## Quasiparticle correction of both Schottky barriers and the gap sum rule

### Conventions and statement

A planar contact joins a metal M to an undoped semiconductor S. The temperature is zero, the nuclei are fixed, and there is no spin polarisation. All energies, potentials included, are energies of an electron. Far from the interface each side is taken to be bulk-like and free of macroscopic electric field, so that the electrostatic potential energy averaged over a unit cell takes constant values $V_M$ and $V_S$. Their difference $\Delta V=V_S-V_M$ is the **potential line-up**.

Let $\varepsilon_F$ be the Fermi level of the bulk metal and $\varepsilon_v$, $\varepsilon_c$ the valence and conduction edges of the bulk semiconductor, each measured from the mean electrostatic potential of its own crystal. In the contact these levels lie at $E_F=V_M+\varepsilon_F$ and $E_{v,c}=V_S+\varepsilon_{v,c}$. The barriers for electrons and holes are

$$\phi_n=E_c-E_F,\qquad \phi_p=E_F-E_v. \tag{1}$$

A Kohn–Sham (KS) calculation supplies its own levels and its own line-up, and hence

$$\phi_{n,\rm KS}=\varepsilon_c^{\rm KS}-\varepsilon_F^{\rm KS}+\Delta V_{\rm KS},\qquad \phi_{p,\rm KS}=\varepsilon_F^{\rm KS}-\varepsilon_v^{\rm KS}-\Delta V_{\rm KS}. \tag{2}$$

Their sum is the KS gap $E_{g,\rm KS}=\varepsilon_c^{\rm KS}-\varepsilon_v^{\rm KS}$, taken to be positive. Let $D_F$, $D_v$ and $D_c$ be the self-energy shifts of the three bulk levels, counted positive upward. We shall show that at fixed line-up, $\Delta V=\Delta V_{\rm KS}$,

$$\phi_p=\phi_{p,\rm KS}+D_F-D_v,\qquad \phi_n=\phi_{n,\rm KS}+D_c-D_F, \tag{3}$$

and that for any $D_F$ the barriers add up to the quasiparticle gap $E_g=\varepsilon_c-\varepsilon_v$:

$$\phi_n+\phi_p=E_{g,\rm KS}+D_c-D_v=E_g. \tag{4}$$

Both derivations start from the same bulk Hamiltonian. Each crystal occupies a large periodic cell, and the component of every Coulomb potential at zero wave vector is removed, which sets the mean electrostatic potential to zero. Up to a constant,

$$H=H_{\rm KS}+W,\qquad H_{\rm KS}=\sum_j h(j),\qquad W=V_{ee}-\sum_j\left[v_H(\mathbf r_j)+v_{xc}(\mathbf r_j)\right]. \tag{5}$$

Here $V_{ee}$ is the electron–electron interaction and $h$ is the one-electron KS Hamiltonian. Its Hartree and exchange-correlation potentials, $v_H$ and $v_{xc}$, are frozen at the KS density of the neutral crystal.

### First derivation: poles of the Green function

This route identifies the levels in Eq. (1) with poles of the one-electron Green function. With $\omega$ an energy and $G_{\rm KS}=(\omega-h)^{-1}$, Dyson's equation reads

$$G(\omega)=\left[\omega-h-\Delta\Sigma(\omega)\right]^{-1},\qquad \Delta\Sigma=\Sigma_{xc}-v_{xc}+\delta v_H. \tag{6}$$

$\Sigma_{xc}$ is the exchange-correlation self-energy, and $\delta v_H$ is the change of the periodic Hartree potential, whose mean is zero by convention.

**Reduction to one state.** Choose a KS eigenstate $|i\rangle$ and let $Q$ project on all the others. The vector $x=G|i\rangle$ solves $(\omega-h-\Delta\Sigma)x=|i\rangle$. Since $h$ is diagonal in the KS basis, the two blocks of this equation are

$$(\omega-\varepsilon_i^{\rm KS}-\Delta\Sigma_{ii})\,x_i-\Delta\Sigma_{iQ}\,x_Q=1,$$

$$(\omega-h_{QQ}-\Delta\Sigma_{QQ})\,x_Q=\Delta\Sigma_{Qi}\,x_i.$$

Solving the second for $x_Q$ and inserting it in the first gives $x_i=G_{ii}$:

$$G_{ii}(\omega)=\frac{1}{\omega-\varepsilon_i^{\rm KS}-\sigma_i(\omega)},\qquad \sigma_i=\Delta\Sigma_{ii}+\Delta\Sigma_{iQ}\left(\omega-h_{QQ}-\Delta\Sigma_{QQ}\right)^{-1}\Delta\Sigma_{Qi}. \tag{7}$$

The scalar $\sigma_i$ thus includes the mixing of KS states by the self-energy.

**Band edges.** We take each edge to belong to the same state in both descriptions and to be a real pole of $G_{ii}$ with nonzero residue $Z_i$. Writing the pole as $\varepsilon_i=\varepsilon_i^{\rm KS}+D_i$ and setting the denominator in Eq. (7) to zero yields

$$D_i=\sigma_i(\varepsilon_i^{\rm KS}+D_i),\qquad Z_i=\left[1-\sigma_i'(\varepsilon_i)\right]^{-1},\qquad i=v,c. \tag{8}$$

**Fermi level.** The shift $D_F=\varepsilon_F-\varepsilon_F^{\rm KS}$ is fixed by the electron count. Let the metal be a normal Fermi liquid with one band crossing the Fermi level, and let $\sigma_{\mathbf k}(\varepsilon_F)$ be real and finite in that band. By Eq. (7) the Fermi surface consists of the wave vectors with $\varepsilon_{\mathbf k}^{\rm KS}+\sigma_{\mathbf k}(\varepsilon_F)=\varepsilon_F$. Luttinger's theorem states that it encloses the same volume as the KS Fermi surface. With $\Theta$ the step function,

$$\int d^3k\;\Theta\!\left(\varepsilon_F^{\rm KS}-\varepsilon_{\mathbf k}^{\rm KS}+D_F-\sigma_{\mathbf k}(\varepsilon_F)\right)=\int d^3k\;\Theta\!\left(\varepsilon_F^{\rm KS}-\varepsilon_{\mathbf k}^{\rm KS}\right). \tag{9}$$

This equation determines $D_F$. To first order in $D_F-\sigma_{\mathbf k}$, it requires that difference to average to zero over the Fermi surface, so that

$$D_F\simeq\frac{\int d^3k\;\delta(\varepsilon_F^{\rm KS}-\varepsilon_{\mathbf k}^{\rm KS})\,\sigma_{\mathbf k}(\varepsilon_F)}{\int d^3k\;\delta(\varepsilon_F^{\rm KS}-\varepsilon_{\mathbf k}^{\rm KS})}.$$

The steps below use Eq. (9) itself as the definition of $D_F$.

**Placing the crystals in the contact.** Far from the interface we take the self-energy to be that of the bulk crystal in a constant potential $V$, equal to $V_M$ or $V_S$. This potential adds $V\hat N$ to $H$, where the number operator $\hat N$ commutes with $H$. The annihilation operator in the Heisenberg picture, and with it the Green function in time, is therefore multiplied by $e^{-iVt/\hbar}$. Fourier transformation turns $G(\omega)$ into $G(\omega-V)$.

The same holds for $G_{\rm KS}$, and therefore for $\Delta\Sigma=G_{\rm KS}^{-1}-G^{-1}$. The condition for a pole at energy $E$ becomes

$$E-V-\varepsilon_i^{\rm KS}-\sigma_i(E-V)=0.$$

Its solution is $E=V+\varepsilon_i^{\rm KS}+D_i$, with the same $D_i$ as in Eq. (8). The constant likewise drops out of Eq. (9). The three levels of the contact are thus

$$E_F=V_M+\varepsilon_F^{\rm KS}+D_F,\qquad E_{v,c}=V_S+\varepsilon_{v,c}^{\rm KS}+D_{v,c}.$$

Insert them in Eq. (1), subtract Eq. (2), and write $\delta V=\Delta V-\Delta V_{\rm KS}$:

$$\phi_p=\phi_{p,\rm KS}+D_F-D_v-\delta V,\qquad \phi_n=\phi_{n,\rm KS}+D_c-D_F+\delta V. \tag{10}$$

At $\delta V=0$ this is Eq. (3). In the sum $D_F$ cancels, which gives Eq. (4).

### Second derivation: work of charge transfer

This route uses ground-state energies in place of the Green function. It defines $\phi_n$ as the least work needed to move an electron from the interior of the metal to the interior of the semiconductor, and $\phi_p$ as the least work for the opposite transfer, which leaves a hole in the semiconductor.

**The two transfers.** Let $\mathcal E_X(N)$ be the ground-state energy of Eq. (5) for crystal $X=M,S$ with $N$ electrons. With $N$ the electron number of the neutral crystal in question, define the addition and removal energies

$$\mu_X^+=\mathcal E_X(N+1)-\mathcal E_X(N),\qquad \mu_X^-=\mathcal E_X(N)-\mathcal E_X(N-1).$$

In the contact each electron in region $X$ has the further energy $V_X$. An electron spread over an area $A$ and moved through a distance $L$ also carries a capacitive energy proportional to $L/A$, which we remove by letting $A\to\infty$ before $L\to\infty$. We take the energy changes of the two regions to be additive in this limit. Then

$$\phi_n=\mu_S^+-\mu_M^-+\Delta V,\qquad \phi_p=\mu_M^+-\mu_S^--\Delta V, \tag{11}$$

and their sum is

$$\phi_n+\phi_p=(\mu_S^+-\mu_S^-)+(\mu_M^+-\mu_M^-). \tag{12}$$

The first bracket is the fundamental gap of the semiconductor. The second vanishes for a metal, defined here as a crystal with $\mu_M^+=\mu_M^-\equiv\mu_M$ in the limit of a large cell. The two transfers together return the metal to its initial charge and leave a separated electron and hole in the semiconductor, so the sum contains no property of the metal.

**Connection to the KS levels.** Switch on $W$ continuously,

$$H_\lambda=H_{\rm KS}+\lambda W,\qquad 0\le\lambda\le1.$$

At $\lambda=0$ the electrons are independent and fill the lowest levels of the frozen operator $h$. An electron added to the semiconductor enters the conduction edge and an electron removed leaves the valence edge, so that $\mu_S^+=\varepsilon_c^{\rm KS}$ and $\mu_S^-=\varepsilon_v^{\rm KS}$. In the metal both $\mu_M^\pm$ tend to $\varepsilon_F^{\rm KS}$ as the cell grows.

For a normalised ground state $\Psi_\lambda$ of $H_\lambda$, the terms containing $d\Psi_\lambda/d\lambda$ in the derivative of the energy add up to $\mathcal E\,d\langle\Psi_\lambda|\Psi_\lambda\rangle/d\lambda=0$. What remains is the Hellmann–Feynman theorem,

$$\frac{d\mathcal E_X(N;\lambda)}{d\lambda}=\langle\Psi_\lambda|W|\Psi_\lambda\rangle\equiv w_X(N;\lambda).$$

In a finite cell we take the ground-state energy to be continuous and piecewise differentiable in $\lambda$, which admits level crossings. Integrate from $0$ to $1$ for two adjacent electron numbers, subtract, and then let the cell grow. The result is

$$\mu_S^+=\varepsilon_c^{\rm KS}+\tilde D_c,\qquad \mu_S^-=\varepsilon_v^{\rm KS}+\tilde D_v,\qquad \mu_M=\varepsilon_F^{\rm KS}+\tilde D_F,$$

with

$$\begin{aligned}\tilde D_c&=\int_0^1\left[w_S(N+1;\lambda)-w_S(N;\lambda)\right]d\lambda,\\ \tilde D_v&=\int_0^1\left[w_S(N;\lambda)-w_S(N-1;\lambda)\right]d\lambda,\\ \tilde D_F&=\int_0^1\left[w_M(N+1;\lambda)-w_M(N;\lambda)\right]d\lambda.\end{aligned} \tag{13}$$

Substitution in Eq. (11) and comparison with Eq. (2) give

$$\phi_p=\phi_{p,\rm KS}+\tilde D_F-\tilde D_v-\delta V,\qquad \phi_n=\phi_{n,\rm KS}+\tilde D_c-\tilde D_F+\delta V. \tag{14}$$

At $\delta V=0$ these have the form of Eq. (3), and Eq. (12) becomes $\phi_n+\phi_p=E_{g,\rm KS}+\tilde D_c-\tilde D_v$. No self-energy has entered.

**Identity of the shifts.** The Lehmann representation links the integrals (13) to the first route. With $a_i$ the annihilation operator of state $i$, and $m$ labelling many-electron eigenstates of energy $\mathcal E_m$,

$$G_{ii}(\omega)=\sum_m\frac{|\langle m,N+1|a_i^\dagger|0,N\rangle|^2}{\omega-[\mathcal E_m(N+1)-\mathcal E(N)]}+\sum_m\frac{|\langle m,N-1|a_i|0,N\rangle|^2}{\omega-[\mathcal E(N)-\mathcal E_m(N-1)]}.$$

Provided the ground states with $N\pm1$ electrons have nonzero weight in these sums, the lowest addition pole lies at $\mu^+$ and the highest removal pole at $\mu^-$. In the semiconductor these poles are $\varepsilon_c$ and $\varepsilon_v$, and in the metal they merge at $\varepsilon_F$. Hence $\tilde D_i=D_i$ for all three levels, and Eq. (14) coincides with Eq. (10).

### Both routes in a two-state model

Let the $N$-electron ground state have an empty conduction orbital and zero energy at every $\lambda$. Give the system with $N+1$ electrons two states: the electron in that orbital, and a configuration higher by $\Omega>0$. The interaction shifts the first by $s<\Omega$ and couples the two with a real strength $g$:

$$H_\lambda=\varepsilon_c^{\rm KS}\,\mathbb 1+\begin{pmatrix}\lambda s&\lambda g\\ \lambda g&\Omega\end{pmatrix}.$$

In the first route, elimination of the second state at $\lambda=1$ gives $\sigma_c(\omega)=s+g^2/(\omega-\varepsilon_c^{\rm KS}-\Omega)$. Equation (8) becomes $(D_c-s)(D_c-\Omega)=g^2$, whose lower root is

$$D_c=\frac{s+\Omega}{2}-\frac12\sqrt{(\Omega-s)^2+4g^2}. \tag{15}$$

In the second route, the ground state is $(\cos\theta,-\sin\theta)$ with $\cos2\theta=(\Omega-\lambda s)/R$ and $\sin2\theta=2\lambda g/R$, where $R(\lambda)=\sqrt{(\Omega-\lambda s)^2+4\lambda^2g^2}$. The expectation value of $W$ is

$$w=s\cos^2\theta-g\sin2\theta=\frac s2+\frac{s(\Omega-\lambda s)-4\lambda g^2}{2R}=\frac s2-\frac12\frac{dR}{d\lambda}.$$

Its integral is $\tilde D_c=s/2-[R(1)-\Omega]/2$, which is Eq. (15).

For the assumed values $s$ = 2.0 eV, $g$ = 3.0 eV and $\Omega$ = 10 eV, the pole equation gives $D_c$ = 1.00 eV with residue $Z_c$ = 0.90. The coupling-constant integral gives $\tilde D_c$ = 1.00 eV.

### A model Au/ZnO contact

We take the compiled band gap of ZnO, 3.44 eV (Miglio 2020), as the quasiparticle gap. For the KS description we assume a gap of 0.80 eV, less than a quarter of that value, and an electron barrier to Au of 0.20 eV, so that $\phi_{p,\rm KS}$ = 0.60 eV. The barriers below rest on these assumed parameters and are those of the model.

Equation (4) requires $D_c-D_v$ = 2.64 eV. With $D_c$ from the two-state model, this fixes $D_v$ = -1.64 eV. The first three rows of the table apply Eq. (3) with $D_F$ equal to zero or to an assumed ±0.30 eV. The last two assign the whole gap correction to one edge. All entries are in eV.

| $D_c$ | $D_v$ | $D_F$ | $\phi_n$ | $\phi_p$ | $\phi_n+\phi_p$ |
|---|---|---|---|---|---|
| 1.00 | -1.64 | -0.30 | 1.50 | 1.94 | 3.44 |
| 1.00 | -1.64 | 0 | 1.20 | 2.24 | 3.44 |
| 1.00 | -1.64 | 0.30 | 0.90 | 2.54 | 3.44 |
| 2.64 | 0 | 0 | 2.84 | 0.60 | 3.44 |
| 0 | -2.64 | 0 | 0.20 | 3.24 | 3.44 |

Raising $D_F$ lowers $\phi_n$ and raises $\phi_p$ by the same amount. The last two rows satisfy the same sum rule, yet their electron barriers differ by the full gap correction. Knowledge of the gap therefore does not determine either barrier: one further difference, such as $D_c-D_F$, is needed.

### What each route assumes

**Shared premises.** Both routes use zero temperature, the same fixed nuclear positions in the KS and quasiparticle descriptions, and field-free bulk regions on either side. Both barriers refer to one and the same interface, and the band edges are those far from it. Equation (3) needs $\delta V=0$ in addition. Equation (4) does not, because $\delta V$ cancels in the sum of Eqs. (10) or (14).

**The Green-function route** assumes real poles of nonzero residue at the band edges, unchanged identity of the edge states, and a self-energy that takes its bulk form far from the interface. For the metal it assumes a Fermi liquid that obeys Luttinger's theorem. It uses no total energy. Its algebra therefore also holds for an approximate self-energy that meets these conditions and follows a constant potential as $\Delta\Sigma(\omega-V)$. The sum in Eq. (4) is then the gap of that approximation.

**The charge-transfer route** assumes additive energies of the two regions, vanishing capacitive energy, a metal with $\mu_M^+=\mu_M^-$, and the existence of the integrals (13) in the limit of a large cell. It needs neither quasiparticle poles nor a Fermi surface, and it allows the order of states to change with $\lambda$. Nonzero spectral weight enters at the last step, where its shifts are identified with those of the self-energy.

**The fixed line-up** is derived by neither route, since both obtain their shifts from bulk crystals, whereas $\Delta V$ depends on the charge at the interface. To see what it requires, give the semiconductor side interface states of constant density $N_s$ per area and energy, filled up to $E_F$ and neutral when filled up to a level $E_0$. Let the self-energy shift these states rigidly by $D_0$, and let the other contributions to the dipole stay unchanged.

The distance $E_F-E_0$ then changes by $D_F-D_0-\delta V$, and the states gain $\delta n=N_s(D_F-D_0-\delta V)$ electrons per area. The compensating charge lies on the metal, across a layer of thickness $d$ and relative permittivity $K$. With $e$ the elementary charge and $\epsilon_{\rm vac}$ the vacuum permittivity, this double layer raises $V_S$ relative to $V_M$ by $\delta V=e^2d\,\delta n/(K\epsilon_{\rm vac})$. Solving for $\delta V$ gives

$$\delta V=\frac{\eta}{1+\eta}\,(D_F-D_0),\qquad \eta=\frac{e^2N_sd}{K\epsilon_{\rm vac}}. \tag{16}$$

In this model the line-up stays fixed when $\eta=0$ or $D_F=D_0$. Otherwise Eq. (10) gives

$$\phi_n=\phi_{n,\rm KS}+D_c-\frac{D_F+\eta D_0}{1+\eta},\qquad \phi_p=\phi_{p,\rm KS}-D_v+\frac{D_F+\eta D_0}{1+\eta}.$$

For the second row of the table, assume $N_s$ = 1.0 × 10¹⁴ eV⁻¹ cm⁻², $d$ = 0.2 nm, $K$ = 2 and $D_0=(D_c+D_v)/2$. Then $\eta$ = 1.81 and $\delta V$ = 0.21 eV. The barriers become $\phi_n$ = 1.41 eV and $\phi_p$ = 2.03 eV, and their sum remains 3.44 eV.

The electron barriers of the first three rows of the table draw together as $N_s$ grows, as the figure shows for the same $d$, $K$ and $D_0$ = -0.32 eV. Their spread, 0.60 eV at fixed line-up, is halved at $\eta=1$, and for large $\eta$ all three approach $\phi_{n,\rm KS}+D_c-D_0$ = 1.52 eV, which is independent of the metal's shift. The curve for $D_F$ = -0.30 eV is almost flat because this shift nearly equals $D_0$.

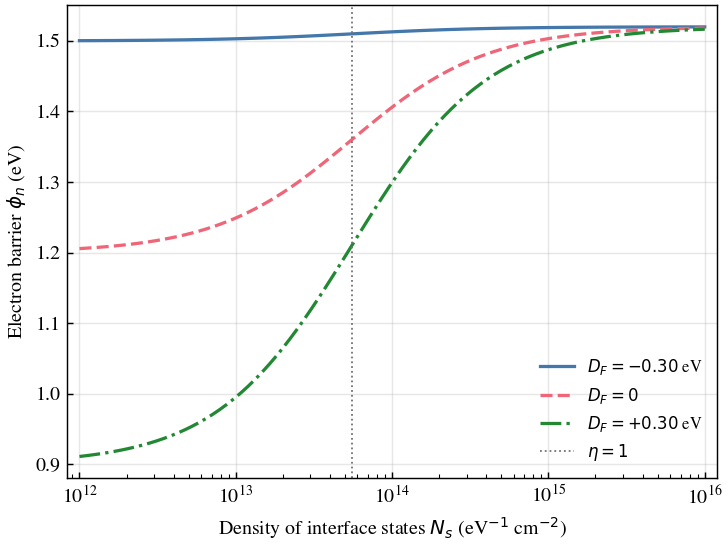

